# Drag-free boundaries and the size window for abnormal grain growth

A special grain of radius $R$ sits in a matrix of mean grain radius $r$. Its size ratio is $\rho=R/r$, and growth is called abnormal while $\rho$ increases. Without drag, that happens only inside a window of $\rho$ that exists for $m>g$, where $m$ and $g$ are the mobility and energy ratios defined below. This page drops the drag-free premise and follows what happens to the condition $m>g$.

## The drag-free result

Conventions:

- A boundary moves at a velocity equal to its mobility times the net pressure on it.
- Matrix boundaries have mobility $M$ and energy $\gamma$ per area.
- The boundary around the special grain has mobility $mM$ and energy $g\gamma$.

The model's two growth laws are

$$\frac{dr}{dt}=\frac{M\gamma}{4r},\qquad \frac{dR}{dt}=mM\gamma\left(\frac1r-\frac gR\right).$$

The quotient rule gives

$$\frac{d\rho}{dt}=\frac1r\frac{dR}{dt}-\frac{R}{r^2}\frac{dr}{dt}=\frac{M\gamma}{r^2}\left[m\left(1-\frac g\rho\right)-\frac\rho4\right].$$

The bracket is positive when $\rho^2-4m\rho+4mg<0$, that is, for

$$2m-2\sqrt{m^2-mg}<\rho<2m+2\sqrt{m^2-mg}.$$

This interval exists only if $m>g$.

The low-angle grain considered here has $m=$ 0.2 and $g=$ 0.5. Then $m^2-mg=$ −0.0600, which is negative. There is no window, and $\rho$ falls at every size.

## Where the assumption enters

Both growth laws contain capillary pressures alone. Nothing holds the boundaries back, so the matrix keeps coarsening at the full rate $M\gamma/(4r)$. That rate produces the term $-\rho/4$, which the special grain has to outrun.

Now let a constant retarding pressure $P$ oppose the motion of every boundary, with the same value for both boundary types. While both the matrix and the special grain grow,

$$\frac{dr}{dt}=M\left(\frac{\gamma}{4r}-P\right),\qquad \frac{dR}{dt}=mM\left(\frac{\gamma}{r}-\frac{g\gamma}{R}-P\right).$$

Define the dimensionless drag $\psi=Pr/\gamma$. The matrix grows for $\psi<1/4$, and the rest of the page stays in that range.

Drag removes the fraction $4\psi$ of the matrix's driving pressure. From the special grain it removes the fraction $\psi/(1-g/\rho)$, which is smaller whenever $\rho>4g/3$. A special grain above that size therefore loses a smaller share of its speed than the matrix does.

## The first correction

The same quotient rule now gives

$$\frac{d\rho}{dt}=\frac{M\gamma}{r^2}f,\qquad f=m\left(1-\psi-\frac g\rho\right)-\left(\frac14-\psi\right)\rho.$$

Drag can stop a boundary but cannot reverse it, so the law for $dR/dt$ needs a positive net pressure. This does not disturb the window. If $f>0$, the first term of $f$ must be positive, so the special grain is growing and the law applies. If the net pressure is not positive, the special grain stands still or shrinks while the matrix grows, and $\rho$ falls.

Multiplying $f>0$ by $\rho$ gives

$$\left(\frac14-\psi\right)\rho^2-m(1-\psi)\rho+mg<0,$$

with the edges

$$\rho_\pm=\frac{2}{1-4\psi}\left[m(1-\psi)\pm\sqrt{m^2(1-\psi)^2-mg(1-4\psi)}\right].$$

The window exists when the square root is real and nonzero:

$$m>m_c,\qquad m_c=g\,\frac{1-4\psi}{(1-\psi)^2}.$$

At $\psi=0$ this is the old condition $m>g$. To first order in $\psi$,

$$\boxed{m_c\approx g(1-2\psi)}$$

The numerator contributes $-4\psi$ and the denominator $+2\psi$. The first is the slowing of the matrix, and the second is the slowing of the special grain. The remainder beyond first order is

$$m_c-g(1-2\psi)=-g\,\frac{\psi^2(5-2\psi)}{(1-\psi)^2},$$

which is negative, so the full threshold lies below the first-order one.

## Size for the low-angle grain

Take a model copper film with an assumed matrix boundary energy $\gamma=$ 0.6 J/m² and an assumed retarding pressure $P=$ 0.6 MPa. The mean radii in the table are assumed as well. The numbers below belong to this model.

| $r$ (nm) | $\psi$ | $m_c$, first order | $m_c$, full |
|---|---|---|---|
| 50 | 0.0500 | 0.450 | 0.443 |
| 100 | 0.100 | 0.400 | 0.370 |
| 150 | 0.150 | 0.350 | 0.277 |
| 200 | 0.200 | 0.300 | 0.156 |

At $r=$ 50 nm the first correction lowers the threshold by $2g\psi=$ 0.0500. The grain's mobility ratio falls short of the drag-free threshold by $g-m=$ 0.300. The correction covers 16.7 % of that gap, and the window stays closed.

At $r=$ 200 nm the full threshold has dropped below $m=$ 0.2. The window is open and runs from $\rho_-=$ 0.852 to $\rho_+=$ 2.35. The first-order threshold is still above $m$ there. It would reach $m$ at $\psi=(g-m)/(2g)=$ 0.300, which exceeds $1/4$, so the first-order formula misses the opening altogether.

## When the window opens

Setting $m_c=m$ gives $m\psi^2+(4g-2m)\psi+m-g=0$. For $m<g$ its one positive root is

$$\psi_c=\frac{m-2g+\sqrt{4g^2-3mg}}{m}.$$

This root lies below $1/4$ for every $0<m<g$: the left side of the quadratic is $m-g<0$ at $\psi=0$ and $9m/16>0$ at $\psi=1/4$. With this kind of drag, a window therefore opens before the matrix stops, even for a grain that fails $m>g$.

For the low-angle grain, $\psi_c=$ 0.183. In the model film this corresponds to $r=\psi_c\gamma/P=$ 183 nm, while the matrix would stop at $r=\gamma/(4P)=$ 250 nm. The window opens at the single ratio $\rho=2g/(1-\psi_c)=$ 1.22.

The plot below shows the full and first-order thresholds $m_c$ against $\psi$ for $g=$ 0.5, with the grain's mobility ratio $m=$ 0.2 as a horizontal line. The full threshold falls to $m$ at $\psi_c$, and the window is open to the right of that crossing. The first-order line stays above $m$ all the way to $\psi=1/4$, where the matrix stops.

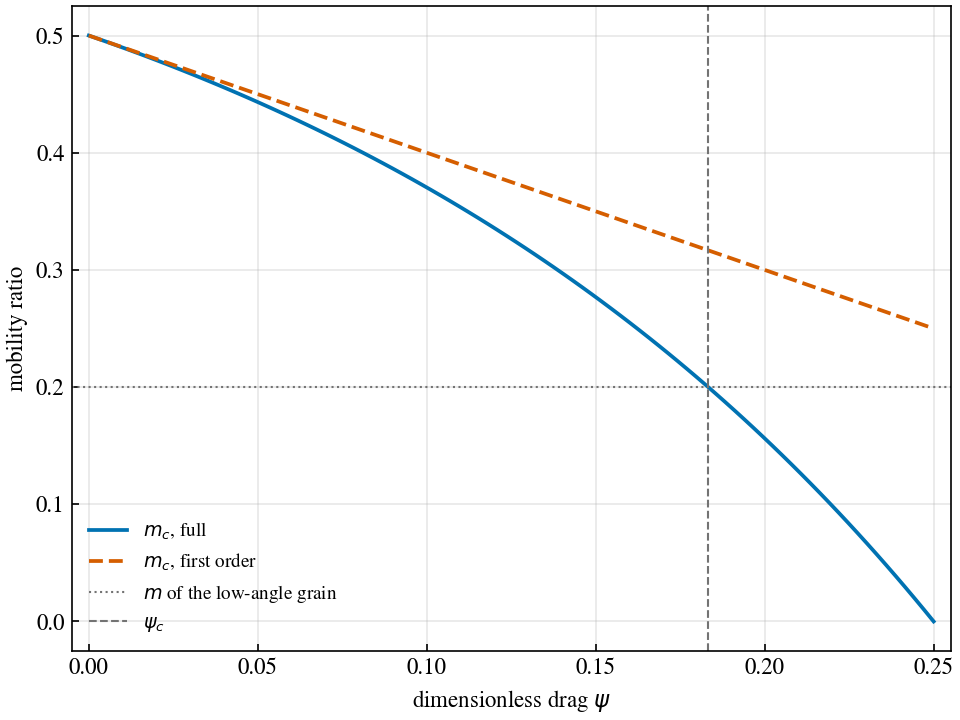

**The window then widens.** At fixed $\rho$, $\partial f/\partial\psi=\rho-m$. Inside the window the special grain grows, which requires $\rho>g/(1-\psi)\ge g>m$. The derivative is therefore positive, and since $\psi$ rises with $r$, every ratio inside the window stays inside.

**A grain inside it keeps its advantage.** Its ratio $\rho$ increases, so it moves away from the lower edge. At the upper edge $d\rho/dt=0$ while the edge itself moves outward, so the grain does not cross it. Its relative growth persists for as long as the matrix grows.

An open window is a statement about ratios, so the grain must also have a ratio between $\rho_-$ and $\rho_+$ to benefit. Under the premises used here, $m>g$ is the condition for a window at zero drag, and $m>m_c(\psi)$ replaces it when a common retarding pressure acts.